# Removal peak from competitive oxidiser and complexant adsorption: limits and scaling

**Problem.** A model nickel surface is polished at pressure $P$ and sliding speed $V$. The slurry contains persulfate at concentration $A$ and a free carboxylate ligand $\mathrm{L^-}$ at concentration $B$. Derive the steady removal rate and its dimensionless groups, locate the peak in $A$, find the small and large regimes of each group with their leading corrections and crossovers, and evaluate the results.

## 1. Premises and rate law

The results hold under the following premises.

1. The model reaction is $\mathrm{Ni+S_2O_8^{2-}+L^-\to NiL^++2\,SO_4^{2-}}$. Each event consumes one metal atom, of volume $\Omega$.
2. The surface has $n_s$ equivalent sites per unit area. A site is empty or holds one oxidiser, one ligand or one product complex. The corresponding fractions are $\theta_0$, $\theta_A$, $\theta_B$ and $\theta$.
3. Oxidiser and ligand are in Langmuir equilibrium with the empty sites, with constants $K_a$ and $K_b$. The concentrations at the surface equal those in the slurry.
4. The adsorbates are randomly mixed, so the reaction frequency per site is $\nu\theta_A\theta_B$. The product blocks one site, and the other site is freed at once.
5. Abrasion clears a blocked site with frequency $\gamma PV$ and removes no unreacted metal.
6. Temperature and pH are fixed. The constants $\Omega$, $n_s$, $K_a$, $K_b$, $\nu$ and $\gamma$ are assumed model parameters, independent of $A$, $B$, $P$ and $V$.

Put $a=K_aA$ and $b=K_bB$. Premise 3 gives $\theta_A=a\theta_0$ and $\theta_B=b\theta_0$. The site balance $\theta_0+\theta_A+\theta_B=1-\theta$ then yields

$$\theta_A=\frac{(1-\theta)\,a}{1+a+b},\qquad \theta_B=\frac{(1-\theta)\,b}{1+a+b}.$$

Removing one atom per site lowers the surface by $\ell=\Omega n_s$. Define a chemical speed $k=\ell\nu$ and a mechanical speed $w=\ell\gamma PV$. In the steady state the product forms as fast as it is cleared, so the recession speed $r$ obeys

$$r=w\theta=r_0(1-\theta)^2,\qquad r_0=\frac{k\,ab}{(1+a+b)^2}.\tag{1}$$

For $w\to\infty$ the blocked fraction vanishes and $r\to r_0$. We call $r_0$ the chemical limit.

## 2. Dimensional analysis

The constants $K_a$ and $K_b$ are inverse concentrations. Both $\nu$ and $\gamma PV$ are frequencies, so $\gamma$ has the unit $\mathrm{Pa^{-1}\,m^{-1}}$, and $k$ and $w$ are speeds. Dividing (1) by $k$ leaves three independent groups:

$$\frac rk=\Phi(a,b,D),\qquad D=\frac kw=\frac{\nu}{\gamma PV}.$$

Here $D$ is a Damköhler number, the ratio of the reaction frequency to the clearing frequency. Three scaling rules follow.

- Multiplying an adsorption constant by a factor and dividing its concentration by the same factor leaves $r$ unchanged.
- Pressure and speed act through their product $PV$.
- Multiplying both $k$ and $w$ by a factor multiplies $r$ by that factor.

Dividing (1) by $w$ shows further that the three groups fix $\theta$ through a single combination:

$$\frac{\theta}{(1-\theta)^2}=\varepsilon,\qquad \varepsilon=\frac{r_0}{w}=\frac{D\,ab}{(1+a+b)^2}.\tag{2}$$

The problem therefore separates into the dependence of $r_0$ on composition and the dependence of $\theta$ on $\varepsilon$.

## 3. Oxidiser dependence in the chemical limit

**Peak.** At fixed $b>0$,

$$\frac{\partial r_0}{\partial a}=\frac{k\,b\,(1+b-a)}{(1+a+b)^3}.$$

The derivative is positive for $a<1+b$ and negative for $a>1+b$. With an asterisk marking values at the maximum,

$$\boxed{A^*=\frac{1+K_bB}{K_a},\qquad r_0^*=\frac{k\,b}{4(1+b)}}\tag{3}$$

At this point $a/(1+a+b)=1/2$, so the oxidiser holds half of the unblocked sites.

**Reduced curve.** Put $x=A/A^*=a/(1+b)$. Then $1+a+b=(1+b)(1+x)$, and the curves for all $b$ collapse onto

$$\frac{r_0}{r_0^*}=g(x)=\frac{4x}{(1+x)^2}=\operatorname{sech}^2\!\left(\tfrac12\ln x\right).\tag{4}$$

Since $g(1/x)=g(x)$, two distinct concentrations $A_1$ and $A_2$ with equal rates satisfy $A_1A_2=A^{*2}$. Near the peak, $g\simeq1-\tfrac14(\ln x)^2$.

**Small $x$.** The expansion $(1+z)^{-2}=1-2z+O(z^2)$ with $z=x$ gives

$$r_0=\frac{k\,ab}{(1+b)^2}\left[1-\frac{2a}{1+b}+O(x^2)\right].$$

The leading term is first order in oxidiser.

**Large $x$.** The same expansion with $z=1/x$ gives

$$r_0=\frac{k\,b}{a}\left[1-\frac{2(1+b)}{a}+O(x^{-2})\right].$$

The order in oxidiser is now $-1$: the oxidiser fills the surface, and the ligand's share of the unblocked sites falls as $b/a$.

**Crossover and width.** The asymptotes $4x$ and $4/x$ meet at $x=1$, so the crossover is the peak itself. They overshoot its height there by a factor of 4. To find where $g$ equals a level $q$ between 0 and 1, write $g=1-[(x-1)/(x+1)]^2$. The two solutions are

$$x_+=\frac{1+\sqrt{1-q}}{1-\sqrt{1-q}},\qquad x_-=\frac1{x_+}.\tag{5}$$

For $q=1/2$ they are $x_\pm=3\pm2\sqrt2$. The upper and lower half-height concentrations thus differ by a factor of 34.0, whatever the values of $b$, $K_a$ and $k$.

## 4. Ligand dependence in the chemical limit

**Small $b$.** Expanding (3) for $b\ll1$ gives

$$A^*=\frac{1+b}{K_a},\qquad r_0^*=\frac{kb}{4}\left[1-b+O(b^2)\right].$$

To leading order the peak stays at $1/K_a$, and its height is proportional to $B$.

**Large $b$.** For $b\gg1$,

$$A^*=\frac{K_bB}{K_a}\left(1+\frac1b\right),\qquad r_0^*=\frac k4\left[1-\frac1b+O(b^{-2})\right].$$

The height saturates, and the position moves in proportion to $B$.

**Crossover.** The asymptotes of the position meet at $b=1$, as do those of the height. At this point $B=1/K_b$, $A^*=2/K_a$ and $r_0^*=k/8$.

**Varying the ligand at fixed oxidiser.** The function $r_0$ is symmetric in $a$ and $b$, so the results of Section 3 hold with the two exchanged. The peak in ligand lies at $b=1+a$ and has height $ka/[4(1+a)]$. The conditions $a=1+b$ and $b=1+a$ contradict each other, so there is no joint maximum at finite concentrations. The inequality $(1+a+b)^2>(a+b)^2\ge4ab$ gives

$$r_0<k/4.\tag{6}$$

**Dilution at fixed ratio.** With $\sigma=a+b$ and $y=a/\sigma$,

$$r_0=k\,y(1-y)\,\frac{\sigma^2}{(1+\sigma)^2}.$$

The last factor behaves as $\sigma^2(1-2\sigma)$ for $\sigma\ll1$ and as $1-2/\sigma$ for $\sigma\gg1$. The leading terms cross at $\sigma=1$. A dilute slurry therefore gives a rate of second order in overall strength, while a concentrated one gives a rate set by the ratio $y$. The bound (6) is approached for $y=1/2$ and $\sigma\to\infty$.

## 5. Mechanical dependence

Equation (2) is a quadratic in $\theta$. It implies $1+4\varepsilon=(1+\theta)^2/(1-\theta)^2$, so with $S=\sqrt{1+4\varepsilon}$ the root between 0 and 1 is

$$\theta=\frac{S-1}{S+1},\qquad r=w\theta=\frac{4r_0}{(1+S)^2}.\tag{7}$$

**Small $\varepsilon$ (fast clearing).** Here $S=1+2\varepsilon+O(\varepsilon^2)$, and

$$r=r_0\left[1-2\varepsilon+O(\varepsilon^2)\right].\tag{8}$$

The factor 2 arises because blocking reduces both reactant coverages.

**Large $\varepsilon$ (slow clearing).** Inserting $S=2\sqrt\varepsilon\,[1+O(1/\varepsilon)]$ into $\theta=1-2/(S+1)$ gives

$$r=w\left[1-\varepsilon^{-1/2}+O(\varepsilon^{-1})\right].\tag{9}$$

The leading term is Preston's law, $r=K_PPV$, with $K_P=\ell\gamma$. Composition first enters through the square-root correction.

**Sensitivities.** Logarithmic differentiation of $r=r_0(1-r/w)^2$ gives

$$d\ln r=d\ln r_0-\frac{2\theta}{1-\theta}\,(d\ln r-d\ln w).$$

Collecting terms,

$$d\ln r=(1-n)\,d\ln r_0+n\,d\ln w,\qquad n=\frac{2\theta}{1+\theta}=1-\frac1S.\tag{10}$$

The local pressure exponent $n=\partial\ln r/\partial\ln P$ rises from $2\varepsilon(1-3\varepsilon)$ at small $\varepsilon$ to $1-1/(2\sqrt\varepsilon)$ at large $\varepsilon$.

**Crossover.** The asymptotes $r_0$ and $w$ meet at $\varepsilon=1$, where $r=(3-\sqrt5)\,w/2$. The chemical and mechanical sensitivities are equal, $n=1/2$, at $\varepsilon=3/4$, where $\theta=1/3$.

By (6), $\varepsilon<D/4$. Hence for $D\le3$ no composition reaches $n=1/2$. If instead $\varepsilon^*=r_0^*/w$ exceeds $3/4$, then $n>1/2$ between the two points (5) with $q=3/(4\varepsilon^*)$. Far out on either flank $\varepsilon=\varepsilon^*g(x)$ tends to zero, and the chemical limit returns at any fixed $w$.

## 6. The peak at finite clearing rate

**Position and height.** Since $1-n>0$, equation (10) shows that $r$ increases strictly with $r_0$ at fixed $w$. The peak therefore stays at the $A^*$ of (3) for every $PV$, and the rule $A_1A_2=A^{*2}$ still holds. The height $r^*$ is given by (7) with $r_0=r_0^*$. The exponent $n$ increases with $\varepsilon$, so it too is largest at $A^*$.

**Width.** Half height means $\theta=\theta^*/2$. By (2) this corresponds to the level

$$q=\frac{\varepsilon}{\varepsilon^*}=\frac{2(1-\theta^*)^2}{(2-\theta^*)^2}.$$

Then $1-q=(2-\theta^{*2})/(2-\theta^*)^2$, and (5) becomes

$$x_+=\frac{\left(2-\theta^*+\sqrt{2-\theta^{*2}}\right)^2}{2(1-\theta^*)^2}.\tag{11}$$

For $\varepsilon^*\ll1$, put $\theta^*\simeq\varepsilon^*$ and expand to first order:

$$x_+\simeq(3+2\sqrt2)\left(1+\sqrt2\,\varepsilon^*\right).$$

For $\varepsilon^*\gg1$, put $\delta=1-\theta^*\simeq(\varepsilon^*)^{-1/2}$. The numerator of (11) is $4(1+2\delta)$ to first order, and (2) gives $\delta^{-2}\simeq\varepsilon^*(1+\delta)$. Thus

$$x_+\simeq2\varepsilon^*\left(1+\frac{3}{\sqrt{\varepsilon^*}}\right).$$

Slow clearing flattens the peak into a plateau of height close to $w$, centred on $A^*$ on a logarithmic axis. The ratio $x_+/x_-$ grows as $4\varepsilon^{*2}$.

## 7. Numbers for the nickel–persulfate–carboxylate model

All six constants below are assumed, so the results belong to the model and are not measured properties of nickel.

| Constant | Assumed value |
|---|---|
| $\Omega$ | 0.01 nm³ |
| $n_s$ | 10 nm⁻² |
| $\nu$ | 200 s⁻¹ |
| $\gamma$ | 0.005 Pa⁻¹ m⁻¹ |
| $K_a$ | 0.1 m³/mol |
| $K_b$ | 0.05 m³/mol |

The reference conditions are $B$ = 60 mol/m³, $P$ = 20 kPa and $V$ = 1 m/s. They give $k$ = 20 nm/s, $w$ = 10 nm/s, $b$ = 3 and $D$ = 2.

**Reference peak.** Equation (3) gives $A^*$ = 40 mol/m³ and $r_0^*$ = 3.75 nm/s. Hence $\varepsilon^*$ = 0.375, and (7) gives $\theta^*$ = 0.225 and $r^*$ = 2.25 nm/s.

The half-height concentrations are 4.78 and 335 mol/m³. In the chemical limit they would be 6.86 and 233 mol/m³. Since $D<3$, the pressure exponent stays below $1/2$ for every composition at this load.

**Changing the ligand at the reference load.** The crossover $b=1$ lies at $B$ = 20 mol/m³.

| $B$ (mol/m³) | $b$ | $A^*$ (mol/m³) | $r_0^*$ (nm/s) | $r^*$ (nm/s) |
|---|---|---|---|---|
| 2 | 0.100 | 11 | 0.455 | 0.417 |
| 20 | 1 | 20 | 2.50 | 1.72 |
| 60 | 3 | 40 | 3.75 | 2.25 |
| 400 | 20 | 210 | 4.76 | 2.60 |

As $B$ grows, $r_0^*$ approaches $k/4$ = 5 nm/s and $r^*$ approaches 2.68 nm/s.

**Changing the pressure at the reference ligand concentration and speed.** The peak position is the same in every row.

| $P$ (kPa) | $\varepsilon^*$ | $r^*$ (nm/s) | $n$ at the peak | Half-height $x_+$ |
|---|---|---|---|---|
| 1 | 7.50 | 0.348 | 0.820 | 34.7 |
| 4 | 1.88 | 0.978 | 0.657 | 15.4 |
| 20 | 0.375 | 2.25 | 0.368 | 8.37 |
| 100 | 0.0750 | 3.27 | 0.123 | 6.41 |

The two-term form (9) gives 0.317 nm/s for the first row, and the two-term form (8) gives 3.19 nm/s for the last.

The plot below shows the rate (7) against persulfate concentration for the four pressures of the table, together with the chemical limit $r_0$, at $B$ = 60 mol/m³ and $V$ = 1 m/s. On the logarithmic axis every curve is symmetric about the same peak position, $A^*$ = 40 mol/m³. Reducing the pressure lowers and broadens the peak, while far out on either flank the curves return to the chemical limit.

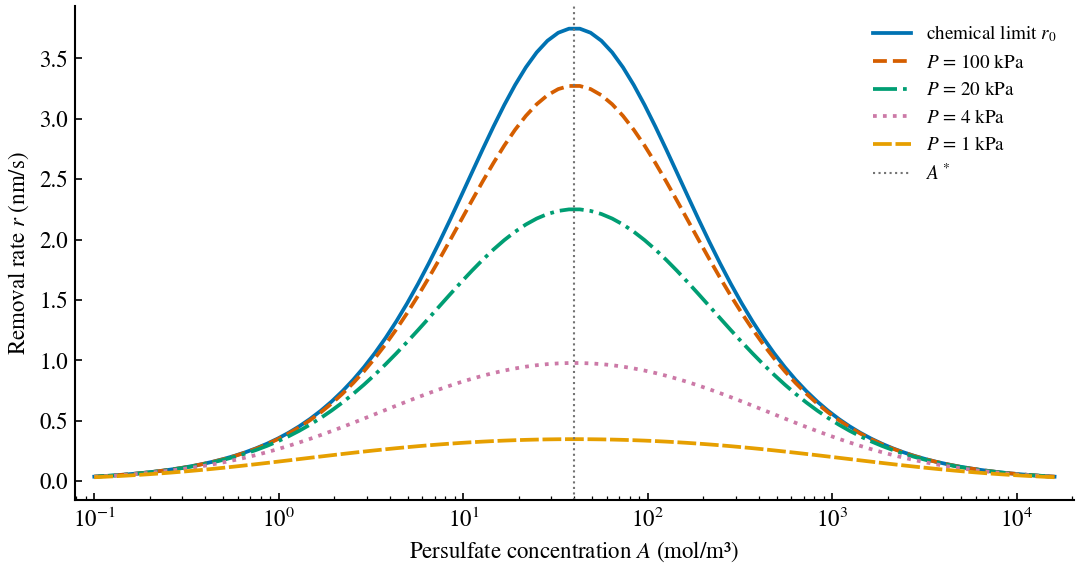

At the peak, the chemical and Preston asymptotes meet at $P=r_0^*/(\ell\gamma V)$ = 7.50 kPa. The exponent $n$ equals $1/2$ at $4/3$ of that pressure, 10 kPa. At the lower pressure of 4 kPa, $n$ exceeds $1/2$ for persulfate concentrations between 5.08 and 315 mol/m³. Outside this interval the rate is more sensitive to the chemical speed $k$ than to the mechanical speed $w$.